Dear colleague,

A multipole moment belongs to a charge distribution together with an origin. To turn moments on atomic sites into the octopole of LiF about its centre of mass, you therefore need the rule that carries moments from one origin to another. I derive it for you twice, first from the algebra of the solid harmonics and then from the potential outside the charge, and I set out what each route assumes before putting in numbers.

## Conventions and the result

All origins carry parallel, right-handed Cartesian axes. A vector $\mathbf r$ has components $x,y,z$ and polar coordinates $r,\theta,\phi$, and I write $u=\cos\theta$. The associated Legendre functions include the Condon–Shortley phase and are defined for $-l\le m\le l$ by Rodrigues' formula,

$$P_l^m(u)=\frac{(-1)^m(1-u^2)^{m/2}}{2^l\,l!}\,\frac{d^{l+m}}{du^{l+m}}(u^2-1)^l. \tag{1}$$

The regular solid harmonics have Racah's normalisation,

$$R_{lm}(\mathbf r)=\sqrt{\frac{(l-m)!}{(l+m)!}}\;r^lP_l^m(u)\,e^{im\phi}=\sqrt{\frac{4\pi}{2l+1}}\;r^lY_{lm}(\theta,\phi). \tag{2}$$

Thus $R_{00}=1$, $R_{10}=z$ and $R_{1,\pm1}=\mp(x\pm iy)/\sqrt2$. From the theory of spherical harmonics I take their orthogonality, the relation $R_{l,-m}=(-1)^mR_{lm}^*$, and the sum rule $\sum_m|R_{lm}|^2=r^{2l}$, which implies $|R_{lm}|\le r^l$.

Let $\rho$ be a charge density, with the nuclei included as point charges. Its moment of rank $l$ and component $m$ about the point $\mathbf O$ is

$$Q_{lm}(\mathbf O)=\int\rho(\mathbf r)\,R_{lm}(\mathbf r-\mathbf O)\,d^3r, \tag{3}$$

with no complex conjugate on the harmonic. Suppose that you know the moments of this density about a site $\mathbf S$. Put $\mathbf d=\mathbf S-\mathbf O$, the vector from the new origin to the old site. The result to be proved is

$$Q_{lm}(\mathbf O)=\sum_{k=0}^{l}\sum_{q=-k}^{k}W^{lm}_{kq}\;Q_{kq}(\mathbf S)\,R_{l-k,\,m-q}(\mathbf d),\qquad W^{lm}_{kq}=\sqrt{\binom{l+m}{k+q}\binom{l-m}{k-q}}. \tag{4}$$

A binomial coefficient is zero when its lower entry is negative or exceeds its upper entry. This removes the terms with $|m-q|>l-k$, for which the harmonic is undefined.

Both routes deliver the coefficient as a ratio of factorials, so I identify that ratio now. Define $N_{lm}=\sqrt{(l+m)!\,(l-m)!}$, and throughout let $j=l-k$ and $p=m-q$. Then

$$\left(\frac{N_{lm}}{N_{kq}N_{jp}}\right)^2=\frac{(l+m)!}{(k+q)!\,(j+p)!}\cdot\frac{(l-m)!}{(k-q)!\,(j-p)!}=\left(W^{lm}_{kq}\right)^2, \tag{5}$$

because $(k+q)+(j+p)=l+m$ and $(k-q)+(j-p)=l-m$.

## First derivation: a generating function

The plan is to collect all the harmonics of rank $l$ into the $l$-th power of a single function that is linear in $\mathbf r$. A shift of origin then becomes an application of the binomial theorem.

**The generating function.** With a nonzero auxiliary variable $t$, define

$$g(t;\mathbf r)=z-\frac t2\,(x+iy)+\frac1{2t}\,(x-iy). \tag{6}$$

Take $\mathbf r$ off the $z$ axis and set $h=-t\sin\theta\,e^{i\phi}$, which is then nonzero. Since $u^2-1=-\sin^2\theta$ and $x\pm iy=r\sin\theta\,e^{\pm i\phi}$,

$$\frac{(u+h)^2-1}{2h}=u+\frac h2-\frac{\sin^2\theta}{2h}=\frac{g(t;\mathbf r)}{r}.$$

Raise this to the power $l$. The numerator becomes the polynomial $(u^2-1)^l$, of degree $2l$, evaluated at $u+h$, so its Taylor series in $h$ ends after the power $h^{2l}$. Numbering the terms by $l+m$, with $m$ running from $-l$ to $l$, gives

$$g^l=\frac{r^l}{(2h)^l}\sum_{m=-l}^{l}\frac{h^{l+m}}{(l+m)!}\,\frac{d^{l+m}}{du^{l+m}}(u^2-1)^l.$$

The power of $h$ that survives is $h^m=(-1)^m(1-u^2)^{m/2}e^{im\phi}t^m$. It supplies the sign and the power of $\sin\theta$ that stand in front of the derivative in (1), and so

$$g^l=\sum_{m=-l}^{l}\frac{l!}{(l+m)!}\,r^lP_l^m(u)\,e^{im\phi}\,t^m.$$

Inserting the definition (2), we have

$$\frac{g(t;\mathbf r)^l}{l!}=\sum_{m=-l}^{l}\frac{R_{lm}(\mathbf r)}{N_{lm}}\,t^m. \tag{7}$$

Both sides are continuous in $\mathbf r$, so (7) holds on the $z$ axis as well. It also shows that each $R_{lm}$ is a homogeneous polynomial of degree $l$ in $x,y,z$.

**The harmonic of a sum of vectors.** By (6), $g(t;\mathbf a+\mathbf d)=g(t;\mathbf a)+g(t;\mathbf d)$ for any two vectors. The binomial theorem gives

$$\frac{g(t;\mathbf a+\mathbf d)^l}{l!}=\sum_{k=0}^{l}\frac{g(t;\mathbf a)^k}{k!}\,\frac{g(t;\mathbf d)^{l-k}}{(l-k)!}. \tag{8}$$

Expand each of the three powers by (7). Each side is then a finite sum of positive and negative powers of $t$, and two such sums that agree for all nonzero $t$ have the same coefficients. On the right, $t^m$ arises from $t^q$ in the first factor and $t^{m-q}$ in the second. Hence

$$\frac{R_{lm}(\mathbf a+\mathbf d)}{N_{lm}}=\sum_{k,q}\frac{R_{kq}(\mathbf a)}{N_{kq}}\,\frac{R_{l-k,\,m-q}(\mathbf d)}{N_{l-k,\,m-q}}.$$

Multiplying by $N_{lm}$ and using (5), we obtain the addition theorem

$$R_{lm}(\mathbf a+\mathbf d)=\sum_{k,q}W^{lm}_{kq}\,R_{kq}(\mathbf a)\,R_{l-k,\,m-q}(\mathbf d). \tag{9}$$

**Integration over the charge.** Choose $\mathbf a=\mathbf r-\mathbf S$, so that $\mathbf a+\mathbf d=\mathbf r-\mathbf O$. Multiply (9) by $\rho(\mathbf r)$ and integrate. Because $|R_{kq}(\mathbf a)|\le|\mathbf a|^k$, every integral exists provided that

$$\int|\rho(\mathbf r)|\,\bigl(1+|\mathbf r-\mathbf S|^l\bigr)\,d^3r<\infty. \tag{10}$$

The sum is finite and the harmonics of $\mathbf d$ are constants, so the integral can be taken term by term. By (3), the left side becomes $Q_{lm}(\mathbf O)$ and each $R_{kq}(\mathbf a)$ becomes $Q_{kq}(\mathbf S)$. This is (4).

You can check a case by hand. From (2), $R_{21}=\sqrt3\,R_{10}R_{11}$. Both factors are linear, so multiplying them out at $\mathbf a+\mathbf d$ and integrating gives

$$Q_{21}(\mathbf O)=Q_{21}(\mathbf S)+\sqrt3\,Q_{10}(\mathbf S)R_{11}(\mathbf d)+\sqrt3\,Q_{11}(\mathbf S)R_{10}(\mathbf d)+Q_{00}(\mathbf S)R_{21}(\mathbf d),$$

in agreement with $W^{21}_{10}=W^{21}_{11}=\sqrt3$.

## Second derivation: one potential, two expansions

This route makes no use of (6)–(10). It treats the moments as the coefficients of the potential far from the charge. That potential is the same whichever origin you choose, so its expansions about $\mathbf S$ and about $\mathbf O$ must agree.

**The two expansions.** Suppose that all the charge lies within a distance $b$ of $\mathbf S$ and that $c_{\rm abs}=\int|\rho|\,d^3r$ is finite. Let $\mathbf X$ be the field point measured from $\mathbf O$. In this section $x,y,z$ and $X,\theta,\phi$ are its coordinates, and $d=|\mathbf d|$. Define the irregular harmonics

$$J_{lm}(\mathbf X)=N_{lm}\frac{R_{lm}(\mathbf X)}{X^{2l+1}}=(l-m)!\,\frac{P_l^m(u)\,e^{im\phi}}{X^{l+1}}. \tag{11}$$

In this notation Laplace's expansion of the inverse distance, valid for $|\mathbf a|<X$, reads

$$\frac1{|\mathbf X-\mathbf a|}=\sum_{l=0}^{\infty}\sum_{m=-l}^{l}\frac{R_{lm}(\mathbf a)\,J_{lm}^*(\mathbf X)}{N_{lm}}. \tag{12}$$

Take $X>b+d$. The field point is then farther from $\mathbf O$ than any of the charge. It is also farther from $\mathbf S$ than any of the charge, since $|\mathbf X-\mathbf d|\ge X-d>b$. We may therefore insert (12) into Coulomb's integral for the potential $V$ with either point as the centre. The series converges uniformly over the charge, and integration term by term gives, in SI units,

$$4\pi\varepsilon_0V=\sum_{l,m}\frac{Q_{lm}(\mathbf O)}{N_{lm}}\,J_{lm}^*(\mathbf X)=\sum_{k,q}\frac{Q_{kq}(\mathbf S)}{N_{kq}}\,J_{kq}^*(\mathbf X-\mathbf d). \tag{13}$$

To compare the two series we must express $J_{kq}^*(\mathbf X-\mathbf d)$ through harmonics centred on $\mathbf O$.

**Irregular harmonics as derivatives.** Put $\partial_\pm=\partial_x\pm i\partial_y$ and

$$w=x^2+y^2+(z-\zeta)^2=X^2-2\zeta Xu+\zeta^2.$$

For $|\zeta|<X$, the generating series of the Legendre polynomials is $w^{-1/2}=\sum_l\zeta^lP_l(u)/X^{l+1}$. I differentiate $w^{-1/2}$ in two ways, taking $m\ge0$. First, $\partial_+w=2(x+iy)$ and $\partial_+(x+iy)=0$, so

$$\partial_+^m\,w^{-1/2}=(-1)^m(2m-1)!!\,(x+iy)^m\,w^{-m-1/2},$$

with $(-1)!!=1$. Second, $m$ derivatives of the series with respect to $u$, at fixed $X$ and $\zeta$, give

$$(2m-1)!!\,(\zeta X)^m\,w^{-m-1/2}=\sum_{l\ge m}\frac{\zeta^l}{X^{l+1}}\,\frac{d^mP_l}{du^m}.$$

Eliminate $w^{-m-1/2}$ between these equations. With $x+iy=X\sin\theta\,e^{i\phi}$, and with $P_l^m=(-1)^m\sin^m\theta\;d^mP_l/du^m$ from (1), the result is

$$\partial_+^m\,w^{-1/2}=\sum_{l\ge m}\zeta^{l-m}\,\frac{P_l^m(u)\,e^{im\phi}}{X^{l+1}}.$$

Now $w^{-1/2}$ is the function $1/X$ with $z$ replaced by $z-\zeta$. By Taylor's theorem the coefficient of $\zeta^{l-m}$ on the left is $(-\partial_z)^{l-m}\partial_+^m(1/X)$ divided by $(l-m)!$. Comparison with (11) shows that this derivative of $1/X$ is $J_{lm}$. The negative components follow from $J_{l,-m}=(-1)^mJ_{lm}^*$. Together,

$$J_{lm}=D_{lm}\frac1X,\qquad D_{lm}=\begin{cases}(-\partial_z)^{l-m}\,\partial_+^{\,m},&m\ge0,\\(-\partial_z)^{l-|m|}\,(-\partial_-)^{|m|},&m<0.\end{cases} \tag{14}$$

**Composition of the derivatives.** Away from the origin, $1/X$ and all its derivatives satisfy Laplace's equation, which can be written

$$\partial_+(-\partial_-)=(-\partial_z)^2.$$

Consider the product $D_{kq}D_{jp}$, which contains $k+j$ derivatives. If $q$ and $p$ do not have opposite signs, the exponents add and the product is $D_{k+j,\,q+p}$. If they have opposite signs, Laplace's equation replaces each pair $\partial_+(-\partial_-)$ by two factors of $-\partial_z$. The number of derivatives stays $k+j$, and $|q+p|$ transverse derivatives of the appropriate kind remain. In both cases

$$D_{kq}\,J_{jp}=J_{k+j,\,q+p}. \tag{15}$$

**Re-expansion about the new origin.** Derivatives with respect to $\mathbf X$ commute with a constant shift, so (14) gives $J_{kq}^*(\mathbf X-\mathbf d)=D_{kq}^*\,|\mathbf X-\mathbf d|^{-1}$. Expand the inverse distance by (12) with $\mathbf a=\mathbf d$. This is a series of harmonic functions that converges uniformly on closed bounded regions with $X>d$, and such a series may be differentiated term by term. The complex conjugate of (15) then yields

$$J_{kq}^*(\mathbf X-\mathbf d)=\sum_{j,p}\frac{R_{jp}(\mathbf d)}{N_{jp}}\,J_{k+j,\,q+p}^*(\mathbf X). \tag{16}$$

Substitute this in the second series of (13):

$$4\pi\varepsilon_0V=\sum_{k,q}\sum_{j,p}\frac{Q_{kq}(\mathbf S)\,R_{jp}(\mathbf d)}{N_{kq}N_{jp}}\,J_{k+j,\,q+p}^*(\mathbf X). \tag{17}$$

**Regrouping the series.** I want to collect the terms with the same $l=k+j$ and $m=q+p$, which is allowed if (17) converges absolutely. The bound on the regular harmonics gives

$$|Q_{kq}(\mathbf S)|\le c_{\rm abs}b^k,\qquad|R_{jp}(\mathbf d)|\le d^{\,j},\qquad|J_{lm}|\le\frac{N_{lm}}{X^{l+1}}.$$

By (5), a term of (17) is thus at most $c_{\rm abs}W^{lm}_{kq}\,b^kd^{\,j}/X^{l+1}$ in magnitude. Vandermonde's identity states that $\sum_q(W^{lm}_{kq})^2=\binom{2l}{2k}$, so no single $(W^{lm}_{kq})^2$ exceeds $\binom{2l}{2k}$. Moreover, $\binom{2l}{2k}b^{2k}d^{2j}$ is one term in the binomial expansion of $(b+d)^{2l}$, whose terms are all non-negative. Therefore

$$W^{lm}_{kq}\,b^kd^{\,j}\le(b+d)^l.$$

There are at most $(l+1)(2l+1)^2$ terms with a given $l$. The series is consequently bounded by

$$\frac{c_{\rm abs}}X\sum_l(l+1)(2l+1)^2\left(\frac{b+d}X\right)^l,$$

which converges for $X>b+d$. The convergence of (17) is absolute, and uniform on any sphere about $\mathbf O$ with such a radius.

**Comparison of coefficients.** On that sphere the $J_{lm}^*$ are orthogonal, so the coefficient of each must be the same in the regrouped series (17) and in the first series of (13):

$$\frac{Q_{lm}(\mathbf O)}{N_{lm}}=\sum_{k,q}\frac{Q_{kq}(\mathbf S)\,R_{l-k,\,m-q}(\mathbf d)}{N_{kq}\,N_{l-k,\,m-q}}.$$

With (5), this is again (4).

## What each route assumes

**The premises they share.** Both routes use the definitions (1)–(3), parallel axes at the two origins, and one and the same density $\rho$ in both sets of moments. The charge stays where it is while the point of reference moves. Neither route requires the density to be neutral or to have any symmetry, and neither restricts the length of $\mathbf d$.

The coefficient is tied to the normalisation. If your moments are defined with $r^lY_{lm}$ in place of $R_{lm}$, each is larger or smaller by the factor $\sqrt{(2l+1)/4\pi}$. You must then multiply $W^{lm}_{kq}$ by $\sqrt{(2l+1)/(2k+1)}$, keeping $R_{l-k,\,m-q}(\mathbf d)$ as it stands. If your moments are defined with $R_{lm}^*$, take the complex conjugate of (4).

**The first route** uses Rodrigues' formula, the Taylor expansion of a polynomial and the binomial theorem. All its sums are finite. It involves no field point and no law of force, and its one condition on the density is (10). It therefore covers electron densities with exponential tails, for which (10) holds at every rank. It also covers any other density that satisfies (10), a mass density for instance.

**The second route** uses Coulomb's law with superposition, Laplace's equation and expansion, the Legendre generating series, and the orthogonality of the spherical harmonics. It needs a finite $c_{\rm abs}$, a sphere that encloses all the charge, and a field point with $X>b+d$. In return it proves something further: the translated moments are the coefficients of a series that converges to the potential in that region.

The condition on $X$ concerns that series, for the field point has dropped out of (4). The enclosing sphere can also be removed afterwards. Cut the density off at a radius $b$, apply (4) to what remains, and let $b$ grow without bound. Under (10), dominated convergence carries each of the finitely many moments in (4) to its value for the whole density. The two routes thus establish the formula on the same class of densities.

## What follows from the formula

**Moments feed their own rank and higher ranks.** The sum in (4) stops at $k=l$, and the term with $k=l$ is $Q_{lm}(\mathbf S)$ with coefficient one. If all moments of rank below $l$ vanish about one point, those of rank $l$ are therefore the same about every point. For a neutral molecule with a nonzero dipole, this makes the dipole independent of the origin, while the quadrupole and octopole must be quoted with their origin.

**Every higher rank is generated.** Let the site carry a nonzero moment of a single rank $k$, and let $\mathbf d\ne0$. Multiplying (4) by $t^m/N_{lm}$, summing over $m$ and using (5) and (7), we find for $l\ge k$

$$\sum_m\frac{Q_{lm}(\mathbf O)}{N_{lm}}\,t^m=\frac{g(t;\mathbf d)^{l-k}}{(l-k)!}\sum_q\frac{Q_{kq}(\mathbf S)}{N_{kq}}\,t^q.$$

Neither factor on the right vanishes identically. Their product cannot do so either, since its highest power of $t$ has the product of the two leading coefficients as its coefficient. At every rank $l\ge k$, at least one component about $\mathbf O$ is nonzero.

**The sites rebuild the molecular moments.** Divide the molecular density in any way into parts, $\rho=\sum_S\rho_S$, each satisfying (10), and let $Q^S_{kq}$ be the moments of $\rho_S$ about its own site $\mathbf S$. The parts may overlap. Since (3) is linear in the density,

$$Q_{lm}(\mathbf O)=\sum_S\sum_{k,q}W^{lm}_{kq}\,Q^S_{kq}\,R_{l-k,\,m-q}(\mathbf S-\mathbf O). \tag{18}$$

There is no remainder, and the left side does not depend on how the density was divided. Site moments up to a given rank thus fix all molecular moments up to that rank. For the octopole you need the site charges, dipoles, quadrupoles and octopoles; site moments of higher rank do not enter.

## The octopole about the centre of mass

Consider a diatomic fluoride AF with its nuclei on the $z$ axis, and let $z$ increase from F towards A. Put the sites on the nuclei and take each $\rho_S$ to be symmetric about the axis, so that its moments with $q\ne0$ vanish. For a site at the signed coordinate $z_S$, the harmonic $R_{jp}(\mathbf d)$ equals $z_S^j$ when $p=0$ and is zero otherwise. Since $W^{l0}_{k0}=\binom lk$, equation (18) reduces to

$$Q_{l0}(\mathbf O)=\sum_S\sum_{k=0}^l\binom lk\,Q^S_{k0}\,z_S^{\,l-k}. \tag{19}$$

Write $c$, $\mu$, $\Theta$ and $\Omega$ for the axial moments of ranks 0 to 3. They are the integrals of the density times $1$, $z$, $(3z^2-r^2)/2$ and $z(5z^2-3r^2)/2$, so reversing the $z$ axis changes the signs of $\mu$ and $\Omega$. Equation (19) gives

$$\mu=\sum_S(c_Sz_S+\mu_S),\qquad\Theta=\sum_S(c_Sz_S^2+2\mu_Sz_S+\Theta_S),$$

$$\Omega=\sum_S\left(c_Sz_S^3+3\mu_Sz_S^2+3\Theta_Sz_S+\Omega_S\right). \tag{20}$$

Let $L$ be the bond length and $f=m_{\rm F}/(m_{\rm A}+m_{\rm F})$, with each atomic mass placed at its nucleus. Measured from the centre of mass, $z_{\rm A}=fL$ and $z_{\rm F}=-(1-f)L$. For a neutral molecule with $c_{\rm A}=\eta e$ and $c_{\rm F}=-\eta e$, where $e$ is the elementary charge, the charges contribute $\eta eL^3[f^3+(1-f)^3]$ to the octopole. The two contributions have the same sign, because the negative charge sits at negative $z$.

I evaluate (20) for a model of LiF and, beside it, a model of the process gas HF. The bond lengths and site moments in the following table are assumed round values, and I also assume $\Theta_{\rm A}=\Omega_{\rm A}=0$. All the results belong to these models.

| Assumed parameter | LiF model | HF model |
|---|---|---|
| $L$ (Å) | 1.6 | 0.9 |
| $\eta$ | 0.9 | 0.5 |
| $\mu_{\rm A}$ ($e$ Å) | −0.01 | 0.03 |
| $\mu_{\rm F}$ ($e$ Å) | −0.1 | −0.1 |
| $\Theta_{\rm F}$ ($e$ Å²) | −0.1 | 0.1 |
| $\Omega_{\rm F}$ ($e$ Å³) | −0.1 | 0.02 |

The masses are 7.016 amu for $^7$Li, 1.008 amu for $^1$H and 18.998 amu for $^{19}$F. About the centre of mass one obtains:

| Quantity | LiF model | HF model |
|---|---|---|
| $z_{\rm A}$ (Å) | 1.168 | 0.855 |
| $z_{\rm F}$ (Å) | -0.432 | -0.045 |
| Dipole $\mu$ ($e$ Å) | 1.330 | 0.380 |
| Quadrupole $\Theta$ ($e$ Å²) | 1.024 | 0.525 |
| $\Omega$ from site charges ($e$ Å³) | 1.508 | 0.312 |
| $\Omega$ from site dipoles ($e$ Å³) | -0.097 | 0.065 |
| $\Omega$ from site quadrupoles ($e$ Å³) | 0.129 | -0.014 |
| $\Omega$ from site octopoles ($e$ Å³) | -0.100 | 0.020 |
| Total octopole $\Omega$ ($e$ Å³) | 1.441 | 0.384 |

In debye units the octopole of the LiF model is 6.92 D Å². In both models the largest of the four contributions comes from the site charges, which have no octopole about their own sites. Keeping the charges and discarding the other site moments would give too large an octopole for the LiF model and too small a one for the HF model.

Finally, suppose that you replace A by another isotope while holding the charge distribution fixed. The mass fraction changes from $f$ to $f'$, and the centre of mass moves to $z=s$ with $s=(f-f')L$. Apply (19) to the whole neutral molecule, treated as a single site at the coordinate $-s$ from the new origin:

$$\mu'=\mu,\qquad\Theta'=\Theta-2s\mu,\qquad\Omega'=\Omega-3s\Theta+3s^2\mu. \tag{21}$$

For $^6$Li, of mass 6.015 amu, the centre of mass of the LiF model moves towards the fluorine, with $s$ = −0.0468 Å. The octopole becomes 1.593 $e$ Å³, an increase of 10.6 per cent with no charge having moved. To isolate a change in the charge distribution when you compare the octopoles of two isotopic species, you must therefore first bring them to a common origin with (21).

The figure compares the full octopole of the LiF model, from (21), with that of the site charges alone, as the origin moves along the axis from the fluorine to the lithium with the charge distribution held fixed. Both curves are parabolas, and the charges alone give too large a value at every origin shown. The full octopole is least at $s=\Theta/(2\mu)$ = 0.385 Å; the centres of mass of the two isotopic species, marked by the vertical lines, lie well up the flank, where even their small separation changes it appreciably.

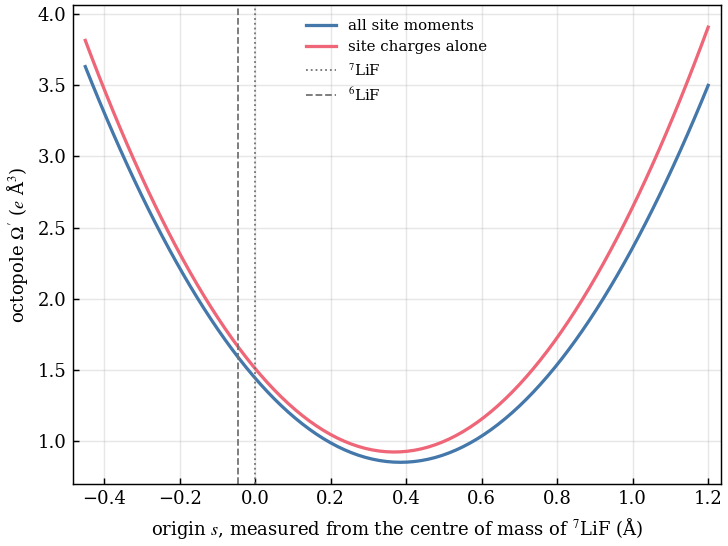

